Logarithmic on-resistance growth from self-limiting trapping

A radio-frequency GaN transistor is held under semi-on stress: constant gate and drain voltages keep the channel partly open while the field on the drain side of the gate is high. The field heats the channel electrons, some reach traps in the GaN below the channel, and the trapped charge raises the on-resistance. The aim is to derive the growth of this added resistance R with stress time t, and the time at which it reaches a limit Rc. At each stop marked "Predict", write down your answer before reading on.

1. Premises and conventions

The symbol q denotes the positive elementary charge, so an electron carries −q. Depth z is counted downward from the channel, along the c axis of the GaN. The vertical field F is positive when it points downward. The logarithm ln is the natural one. Trapping takes place in a strip of length L along the current and width W across it.

P1. Geometry. The channel is a charged plane at z = 0 and the traps lie in a plane at z = d. The strip is treated as laterally uniform, so that the field added by trapping is vertical. The GaN has the static permittivity ε = εr ε0 along c.

P2. Charge balance. The fixed charges do not change. Each trapped electron is matched by one electron missing from the channel above it, both during stress and during the resistance measurement. With n trapped electrons per area, the channel density is ns = ns0 − n. Trapping adds no field above the channel or below the trap plane.

P3. Hot electrons. Between channel and trap plane the electrons are a dilute, non-degenerate gas with one constant effective temperature Te. Write θ = kB Te for its thermal energy. Vertical drift and diffusion balance, the small flux lost to capture being left out of this balance. The space charge of the dilute gas is also left out.

P4. Capture. The capture rate per area is proportional to the electron density at the trap plane, with a constant factor r. Free traps remain plentiful and trapped electrons do not escape.

P5. Measurement. The on-resistance is measured at low drain voltage, before any trapped electron escapes. The channel mobility μ is unchanged by trapping, and the rest of the device keeps its resistance.

At t = 0 there is no added trapped charge, so n = 0 and R = 0.

2. How trapped charge raises the barrier

Trapping leaves a charge −qn per area in the trap plane. By P2 the channel has lost n electrons per area, which is an added charge +qn.

Predict: does the added field between the two planes help further electrons travel down to the traps, or hinder them?

Apply Gauss's law to a flat box around the channel plane. No added field passes through its upper face. The lower face carries the whole flux of the enclosed added charge, so

ε F = q n, or F = q n/ε.

The field points downward, and the force on an electron is −qF, which points upward. The field hinders further electrons.

The potential energy U of an electron obeys force = −dU/dz. Hence the added potential energy has the slope dU/dz = qF = q² n/ε. This slope is constant between the planes, and integration from z = 0 to z = d gives a rise of q² d n/ε.

Let Φ0 be the energy of an electron at the trap plane before stress, measured from a fixed reference level in the channel. After trapping it is

Φ = Φ0 + q² d n/ε.   (1)

The barrier grows linearly with the trapped density.

3. How the barrier controls injection

Let ρ(z) be the volume density of the hot electrons. Their downward particle flux consists of drift and diffusion. With the vertical mobility μv and the Einstein relation D = μv θ/q for a non-degenerate gas, it is

flux = −(μv/q) [ρ dU/dz + θ dρ/dz].

Predict: if this flux vanishes, how does ρ depend on U?

P3 sets the bracket to zero, which leaves

dρ/dz = −(ρ/θ) dU/dz.

Division by ρ turns this into d(ln ρ)/dz = −d(U/θ)/dz. Thus ln ρ + U/θ is the same at every depth, and ρ is proportional to exp(−U/θ). Let A be the density at the reference level, where U = 0, and hold A constant during stress. At the trap plane U = Φ, so

ρ(d) = A exp(−Φ/θ).

By P4 the trapped density grows at the rate

dn/dt = r ρ(d) = r A exp(−Φ/θ).

Insert equation (1) and separate the part that does not depend on n:

dn/dt = g0 exp(−n/n1),   (2)

g0 = r A exp(−Φ0/θ),   n1 = ε θ/(q² d).

Here g0 is the initial trapping rate per area. The density n1 is the trapped density that raises the barrier by θ, since q² d n1/ε = θ. Each further n1 of trapped charge therefore divides the injection rate by the number e = exp(1).

Predict: does injection stop at some finite trapped density?

It does not. The exponential in equation (2) is positive for every finite n. Self-limiting here means that the rate falls as charge accumulates; equation (2) contains no final density at which it becomes zero.

4. From trapped charge to added resistance

A strip of length L and width W with channel density ns has the resistance L/(W q μ ns). Its value before stress is

R0 = L/(W q μ ns0).

After trapping, ns0 is replaced by ns0 − n. The added resistance is the difference:

L/(W q μ) × [1/(ns0 − n) − 1/ns0] = R0 n/(ns0 − n).   (3)

Predict: what does equation (3) become to first order in n/ns0?

The denominator becomes ns0, and the added resistance is

R = κ n, with κ = R0/ns0.   (4)

Equation (4) is a further premise, called P6: the added resistance is kept to first order in n/ns0. Its cost can be read from equation (3), which equals κ n/(1 − n/ns0). The first-order value is therefore smaller than the value of equation (3) by the factor 1 − n/ns0. The illustration at the end carries this difference through to the lifetime.

5. The rate equation for R

Because κ is constant, dR/dt = κ dn/dt. Replace n by R/κ in equation (2):

dR/dt = κ g0 exp[−R/(κ n1)].

Predict: which combination of constants has the unit of resistance, and which has the unit of time?

The exponent requires a resistance κ n1. The ratio of the density n1 to the rate g0 is a time. Define

b = κ n1 = R0 n1/ns0,   t0 = n1/g0.   (5)

Their ratio is b/t0 = κ g0, which is the factor in front of the exponential. The rate equation takes the form

dR/dt = (b/t0) exp(−R/b).   (6)

The resistance b is the added resistance at which the growth rate has fallen to 1/e of its initial value. The time t0 is the time that growth at the constant initial rate b/t0 would need to reach b.

6. Solving the rate equation

Predict: which function of R grows at a constant rate?

Multiply equation (6) by exp(R/b)/b. This factor is positive, so no solution is lost or gained:

(1/b) exp(R/b) dR/dt = 1/t0.

By the chain rule the left side is the time derivative of exp(R/b). The function exp(R/b) therefore grows at the constant rate 1/t0. Integrate from time 0, where R = 0 and exp(R/b) = 1, to time t:

exp(R/b) − 1 = t/t0.

Add 1, take the logarithm and multiply by b:

R(t) = b ln(1 + t/t0).   (7)

Now verify the result in the rate equation. Differentiation of equation (7) gives

dR/dt = (b/t0)/(1 + t/t0) = b/(t0 + t).

On the other side, equation (7) gives exp(−R/b) = 1/(1 + t/t0). Multiplication by b/t0 produces the same expression. The initial condition also holds, since ln 1 = 0.

7. Reading the logarithm

Early times. For t much smaller than t0, the first term of the series ln(1 + s) = s − s²/2 + … gives R ≈ b t/t0. This is growth at the initial rate.

Late times. Write ln(1 + t/t0) = ln(t/t0) + ln(1 + t0/t). The second term tends to zero as t/t0 grows, so R approaches b ln(t/t0).

Predict: by how much does R grow when t + t0 becomes ten times as large?

Equation (7) can be written R = b ln[(t + t0)/t0]. A factor of ten in t + t0 adds b ln 10, whatever the starting time. The matching statement for t itself, that each factor of ten in t adds b ln 10, is the late-time limit.

Finding b and t0 from a record of R(t). The reciprocal of the growth rate is

1/(dR/dt) = (t0 + t)/b.

Plotted against t, it is a straight line with slope 1/b and intercept t0/b. The reciprocal slope gives b, and the intercept divided by the slope gives t0.

8. Time to a resistance limit

Let the lifetime tc be the time at which the added resistance first equals a chosen limit Rc > 0. Equation (7) describes a continuous, strictly increasing function that starts at zero and has no upper bound. It therefore passes through Rc once. Set R = Rc:

ln(1 + tc/t0) = Rc/b.

Take the exponential and solve for tc:

tc = t0 [exp(Rc/b) − 1].   (8)

Predict: would a straight line drawn from the initial growth rate give a longer or a shorter lifetime?

The straight line R = b t/t0 reaches the limit at

tlin = t0 Rc/b.

Set x = Rc/b. For x > 0 the series of the exponential gives exp(x) − 1 = x + x²/2 + …, in which every term is positive. Hence exp(x) − 1 > x and tc > tlin. The straight line underestimates the lifetime of this model, because it ignores the rising barrier.

Equation (8) also shows the leverage of the limit. Since tc + t0 = t0 exp(Rc/b), raising the limit by b ln 2 doubles tc + t0.

9. The lifetime without the first-order step

Premise P6 can be removed at the end, because equation (2) does not depend on it. The steps of section 6, applied to n with n1 in place of b, give

n(t) = n1 ln(1 + t/t0).

Predict: does equation (3) reach the limit Rc at a smaller or a larger trapped density than equation (4)?

Setting equation (3) equal to Rc gives R0 n = Rc (ns0 − n), and therefore

nc = ns0 Rc/(R0 + Rc).

The first-order relation (4) would require ns0 Rc/R0, which is larger. With nc inserted into n(t), the lifetime is

tfull = t0 [exp(nc/n1) − 1].   (9)

Because nc is smaller than the first-order density, tfull is shorter than tc. The logarithmic law for n remains in force under P1 to P5; the change lies in the conversion from n to R.

10. Numerical illustration: a GaN transistor under semi-on stress

The static dielectric constant of wurtzite GaN along c is εr = 10.4 at 300 K (compiled value, Ioffe Institute). The lattice temperature of the model is set to the same 300 K. All of the following device parameters are assumed:

trap depth d = 100 nm
hot-electron thermal energy θ = 0.2 eV
initial channel density ns0 = 10¹³ cm⁻²
channel mobility μ = 1500 cm²/(V s)
strip length L = 1000 nm
strip width W = 1 mm
initial trapping rate g0 = 10⁷ cm⁻² s⁻¹

The prescribed limit is an added resistance Rc = 20 mΩ.

Step 1, the density scale. From n1 = εθ/(q² d),

n1 = 1.15 × 10¹¹ cm⁻².

Step 2, the resistance scale. The strip has the initial resistance R0 = 416 mΩ. With b = R0 n1/ns0,

b = 4.78 mΩ.

Step 3, the time scale. From t0 = n1/g0,

t0 = 1.15 × 10⁴ s, or 3.19 hours.

Predict: is the limit reached while growth is still nearly linear in time, or after the logarithm has taken over?

Step 4, the lifetime. The ratio Rc/b is 4.18, so the growth rate at the limit is the fraction exp(−Rc/b) = 0.0153 of its initial value. The logarithm has taken over. Equation (8) gives

tc = 7.41 × 10⁵ s, or 206 hours.

The straight line from the initial rate would give tlin = 13.4 hours. The rising barrier extends the model's lifetime by the factor 15.4 relative to that line.

Step 5, the cost of the first-order step. At the limit, equation (4) corresponds to a trapped density of 4.81 % of ns0. Equation (9), which keeps the full resistance of the depleted strip, gives

tfull = 169 hours.

This is 0.823 times the first-order lifetime. The exponential turns a small change in the trapped density at the limit into a larger relative change in time. These lifetimes belong to the model with the assumed parameters; within it, the added resistance reaches 20 mΩ after 206 hours by the logarithmic law and after 169 hours when the first-order step is removed.

How strongly does the lifetime depend on the chosen limit Rc? The plot shows tc, tfull and tlin against Rc on a logarithmic time axis, with all device parameters held at the values listed above, so that b = 4.78 mΩ, t0 = 3.19 hours and R0 = 416 mΩ. The three lifetimes lie close together for a small limit; as the limit is raised, tc climbs ever further above the straight-line estimate tlin, while tfull falls increasingly below tc.

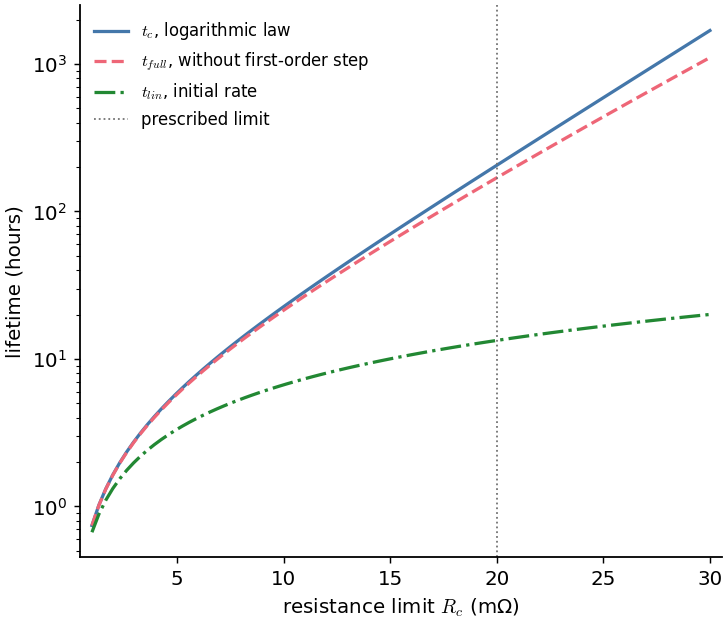

